**Prediction: shrink the sphere from 50 nm to 5 nm, and the whole shading pattern will slide up along the blue dashed line, which itself stays put.**

The map comes from a steady continuum diffusion model. Solutes switch between an open form, absorbed at first contact with the sphere, and a closed form that bounces off. In bulk, 10% are open. The gate is an assumed one, with opening rate $a$ and closing rate $b$. Shading shows how far the open share falls below that 10% at distance $r-R$ from a sphere of radius $R$.

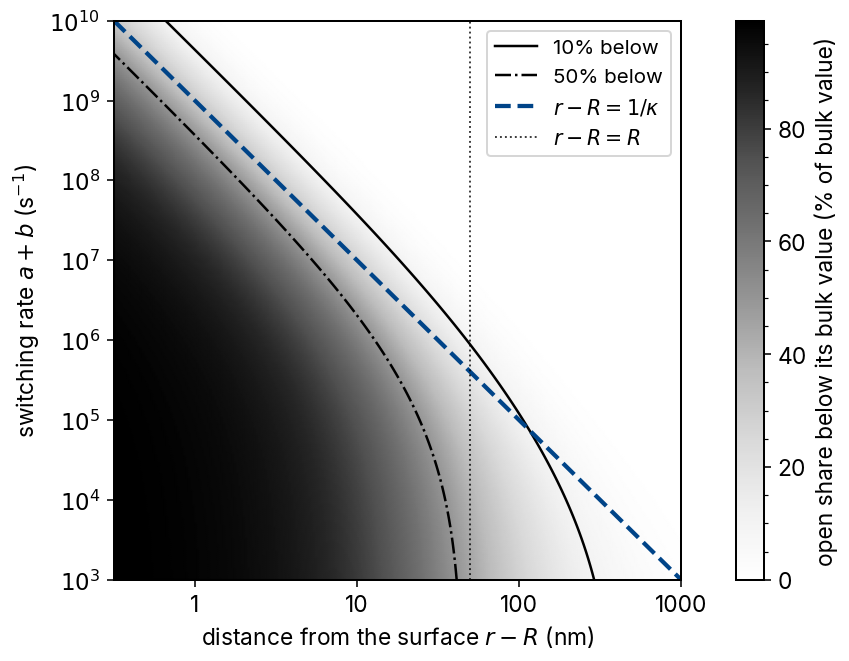

With the bulk open share fixed, the shade depends on only two numbers: $(r-R)/R$ and $\kappa R$, where $\kappa=\sqrt{(a+b)/D}$ and $D$ is the diffusion constant. Dividing $R$ by ten keeps both unchanged if distances are divided by ten and switching rates multiplied by 100. Every shade therefore moves one decade left and two decades up, exactly the slope of the blue line.

Three checks for the redrawn map:

- **The crossing.** Find where the solid contour meets the blue line, and apply the shift to its coordinates. The new crossing should lie there, still on the blue line.
- **The bend.** The dash-dotted contour now reaches the bottom edge near 40 nm. That point should reappear near 4 nm at $10^5$ s⁻¹, with an almost vertical stretch below it.
- **The upper left.** Both contours should hardly move, because there they run nearly parallel to the direction of the slide.

The shade to expect at 10 nm and $10^6$ s⁻¹ is already printed at 100 nm and $10^4$ s⁻¹. Compare the two places: the smaller sphere leaves a weaker shortage at the same distance and switching rate.

The other settings act differently. A tenfold smaller $D$ would move everything, blue line included, straight down one decade. Changing the bulk open share would reshape the contours, so that map needs a new calculation. So does imperfect absorption: a finite surface reaction speed $v$ adds a third number, $vR/D$, which changes when the sphere shrinks.